Dear colleague,

A nitride film that grows by field-assisted ion entry slows down as it thickens, because a fixed voltage then gives a weaker field. The six problems below turn this slowing into a limiting thickness and apply it to your atomic nitrogen exposure.

\section*{Premises and conventions}

The film is planar, with thickness $x$. A constant voltage of magnitude $V$ drops entirely across it, and space charge in the film is left out, so the field has the uniform magnitude $V/x$. The entering ion has charge of magnitude $q$. The outer surface is negative with respect to the silicon, so the field drives a positive ion outward from the silicon or a negative ion inward from the surface. The formulas are the same for both.

Entry is the slow step: nitrogen supply and transport through the rest of the film keep pace with it, and an ion that has entered does not return. To enter, an ion climbs from a well to a saddle point a distance $b$ further along the direction of the electric force. The zero-field barrier is $W$. The quantities $W$, $b$ and $q$ depend on neither $x$ nor the temperature $T$. Boltzmann's constant is $k$, and $\ln$ is the natural logarithm.

Growth starts from a film of thickness $x_s$, with $x_s>b$ and $x_s>qbV/W$. The first condition places the whole climb inside the film. The second keeps the barrier positive.

\section*{Problem 1: the entry rate}

The entry face has $n$ sites per unit area. An ion at each site attempts the climb $\nu$ times per unit time, and each ion that enters adds a film volume $\Omega$. Find the growth rate $v=dx/dt$.

\paragraph{Solution.}
The electric force on the ion is $qV/x$. Over the climb it does the work
\begin{equation}
\int_0^b \frac{qV}{x}\,ds=\frac{qbV}{x},
\end{equation}
where $s$ is the position along the climb and $x$ stays fixed during one jump. The barrier falls by this work, to $W-qbV/x$. With ions in thermal equilibrium in their wells, an attempt succeeds with the Boltzmann probability $\exp[-(W-qbV/x)/kT]$. The number of ions entering per unit area and time is $n\nu$ times this probability. Multiplication by $\Omega$ gives
\begin{equation}
v(x)=u\,\exp\!\left[-\frac{W-qbV/x}{kT}\right],\qquad u=n\Omega\nu .
\label{rate}
\end{equation}
The prefactor $u$ is a velocity, since $n\Omega$ is a length. We take $n$, $\Omega$ and $\nu$, and hence $u$, as independent of $x$ and $T$.

\section*{Problem 2: does growth stop?}

Show that $v$ falls steadily with thickness, and find its limit for a very thick film.

\paragraph{Solution.}
Differentiation of (\ref{rate}) gives
\begin{equation}
\frac{dv}{dx}=-\frac{qbV}{kT\,x^2}\,v<0 .
\label{slope}
\end{equation}
The rate therefore decreases strictly. As $x\to\infty$ the field vanishes and
\begin{equation}
v\to v_\infty=u\,e^{-W/kT}>0 .
\end{equation}
In this model growth never comes to a complete halt. A limiting thickness needs a statement of how slow counts as stopped, and the next problem supplies it.

\section*{Problem 3: the limiting thickness}

You decide that a gain smaller than $\delta$ during a hold of duration $\tau$ does not count as growth. The smallest rate that counts is then $v_{\min}=\delta/\tau$. Find the thickness $x_L$ at which the rate has fallen to $v_{\min}$, and state when it exists.

\paragraph{Solution.}
Set $v(x_L)=v_{\min}$ in (\ref{rate}) and take logarithms:
\begin{equation}
W-\frac{qbV}{x_L}=kT\ln\frac{u}{v_{\min}} .
\end{equation}
Solving for the thickness gives
\begin{equation}
x_L=\frac{qbV}{W-kT\ln(u/v_{\min})} .
\label{limit}
\end{equation}
By Problem 2, $v$ runs continuously and strictly downward from $v(x_s)$ towards $v_\infty$. It crosses $v_{\min}$ at one thickness above $x_s$ if and only if
\begin{equation}
v_\infty<v_{\min}<v(x_s).
\label{window}
\end{equation}
The left inequality is the same as a positive denominator in (\ref{limit}). If it fails, even the field-free rate counts as growth and there is no limit. If the right inequality fails, the starting film already grows too slowly to count.

Once the film has passed $x_L$, its rate is below $v_{\min}$. Its gain during any further time $\tau$ is therefore less than $v_{\min}\tau=\delta$. This is the precise meaning of the statement that growth effectively stops at $x_L$.

\section*{Problem 4: the time to get there}

Find the time $t_L$ in which the film grows from $x_s$ to $x_L$, and an equation for its gain $g$ during a further time $\tau$.

\paragraph{Solution.}
Write $a=qbV/kT$, which is a length. From $dt=dx/v$,
\begin{equation}
t_L=\frac{e^{W/kT}}{u}\int_{x_s}^{x_L}e^{-a/x}\,dx .
\end{equation}
Integration by parts gives
\begin{equation}
\int e^{-a/x}\,dx=x\,e^{-a/x}-a\int\frac{e^{-a/x}}{x}\,dx .
\end{equation}
Define the exponential integral $E_1(y)=\int_y^\infty e^{-s}s^{-1}\,ds$ for $y>0$. Its derivative is $-e^{-y}/y$, so the chain rule gives $dE_1(a/x)/dx=e^{-a/x}/x$. An antiderivative of $e^{-a/x}$ is thus
\begin{equation}
G(x)=x\,e^{-a/x}-a\,E_1(a/x),
\end{equation}
and the growth time is
\begin{equation}
t_L=\frac{e^{W/kT}}{u}\,\bigl[G(x_L)-G(x_s)\bigr].
\label{time}
\end{equation}
This time is finite, so the film does reach $x_L$. Since $v>v_{\min}$ on the way, $t_L$ is also less than $(x_L-x_s)/v_{\min}$.

The same integral taken from $x_L$ to $x_L+g$ must equal $\tau$, which gives
\begin{equation}
G(x_L+g)-G(x_L)=u\,\tau\,e^{-W/kT}.
\label{gain}
\end{equation}

\section*{Problem 5: what moves the limit}

How does $x_L$ respond to the voltage, the hold time and the temperature, with the other quantities fixed?

\paragraph{Solution.}
By (\ref{limit}), $x_L$ is proportional to $V$. For the hold time, insert $v_{\min}=\delta/\tau$ and differentiate at fixed $\delta$:
\begin{equation}
\frac{\partial x_L}{\partial\ln\tau}=\frac{kT\,x_L^2}{qbV}>0 .
\end{equation}
A stricter criterion, with a longer hold for the same permitted gain, thus gives a thicker limit.

For the temperature, define
\begin{equation}
T^*=\frac{W}{k\ln(u/v_{\min})} .
\end{equation}
The right inequality in (\ref{window}) makes $u>v_{\min}$, so $T^*$ is positive. Then $kT\ln(u/v_{\min})=WT/T^*$, and (\ref{limit}) becomes
\begin{equation}
x_L=\frac{qbV/W}{1-T/T^*} .
\label{tform}
\end{equation}
The limit rises with temperature and diverges as $T$ approaches $T^*$ from below. At $T^*$ the field-free rate $v_\infty$ equals $v_{\min}$. The requirement $x_L>x_s$ sets the lower end of the temperature window:
\begin{equation}
T^*\left(1-\frac{qbV}{W x_s}\right)<T<T^* .
\label{twindow}
\end{equation}

\section*{Problem 6: your exposure}

Silicon is exposed to atomic nitrogen at 500~K, and a contact potential of 0.5~V drops across the nitride. Use the model parameters below, all of them assumed, to find the limiting thickness and the time needed to reach it. Then find the effect of a tenfold longer hold time in the criterion and, separately, of a rise in temperature to 525~K.

\begin{center}
\begin{tabular}{lll}
Quantity & Assumed value & Unit \\
\hline
Ion charge $q/e$ & 3 & -- \\
Well-to-saddle distance $b$ & 0.2 & nm \\
Zero-field barrier $W$ & 2.0 & eV \\
Site density $n$ & 10 & nm$^{-2}$ \\
Film volume per ion $\Omega$ & 0.02 & nm$^3$ \\
Attempt frequency $\nu$ & 10¹³ & s$^{-1}$ \\
Starting thickness $x_s$ & 0.5 & nm \\
Permitted gain $\delta$ & 0.1 & nm \\
Hold time $\tau$ & 10000 & s \\
\end{tabular}
\end{center}

Here $e$ is the elementary charge.

\paragraph{Solution.}
The prefactor is $u=n\Omega\nu$, or 2000~m/s. The smallest rate that counts is $\delta/\tau$, or 1.00 × 10⁻⁵~nm/s. Their ratio has the logarithm 39.8, and the thermal energy $kT$ is 0.0431~eV.

First check that a limit exists. The rate at the starting thickness is 0.0155~nm/s, and the field-free rate is 1.39 × 10⁻⁸~nm/s. The smallest rate that counts lies between them, so (\ref{window}) holds. The starting film also meets both conditions set under the premises, since $b$ is 0.2~nm and $qbV/W$ is 0.150~nm.

The numerator of (\ref{limit}), $qbV$, is 0.300~eV\,nm. The denominator is 0.284~eV. The limiting thickness is therefore
\begin{center}
$x_L=$ 1.06~nm.
\end{center}
At this thickness the field is 0.473~V/nm, and it lowers the entry barrier by an energy equal to the denominator just found.

Equation (\ref{time}) gives a growth time from $x_s$ to $x_L$ of 1.26 × 10⁴~s. An exposure shorter than this ends before the film reaches its limit. If you continue for a further time $\tau$ after reaching $x_L$, (\ref{gain}) gives a gain of 0.0786~nm, which is below the permitted 0.1~nm.

With the hold time in the criterion ten times longer and the same permitted gain, $v_{\min}$ is ten times smaller and the limit becomes 1.63~nm. A quoted limit thus needs its values of $\delta$ and $\tau$ beside it.

Temperature $T$ varies along the horizontal axis of the figure, and the curves give $x_L$ for a hold time of 10000~s and for one ten times longer, with the voltage fixed at 0.5~V, the permitted gain at 0.1~nm and the other model parameters at their values in the table. Both limits rise ever more steeply with temperature. The longer hold time gives the thicker limit throughout, and the gap between the curves widens as the temperature rises.

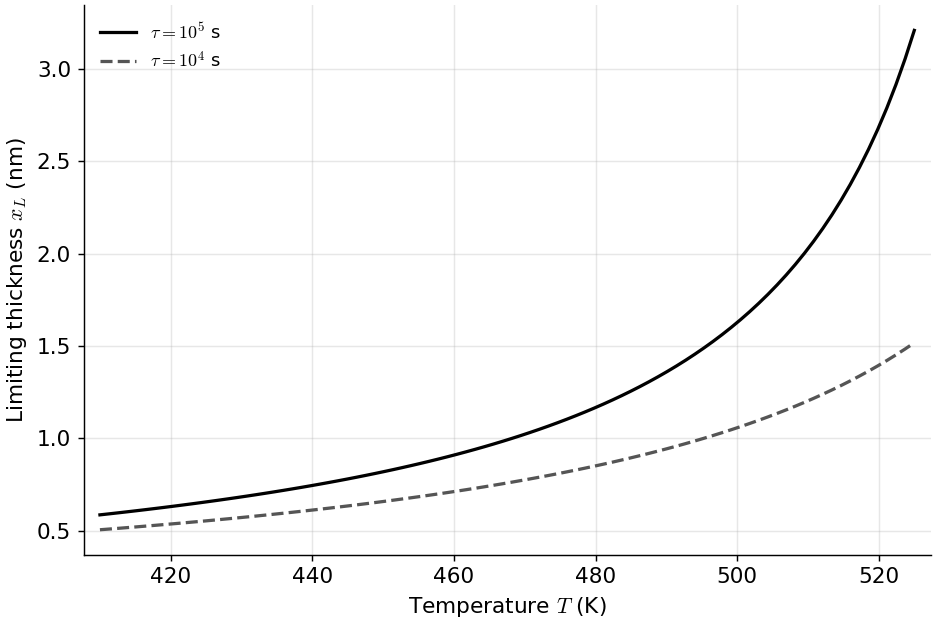

With the original criterion, $T^*$ is 583~K, and the window (\ref{twindow}) begins at 408~K. Your exposure lies inside it, as does the comparison at 525~K. There (\ref{tform}) gives a limit of 1.52~nm. These thicknesses, times and temperatures belong to the model with its assumed parameters. To apply (\ref{limit}) to your own film, replace $q$, $b$, $W$ and $u$ by values determined for that film, and choose $\delta$ and $\tau$ to suit your run.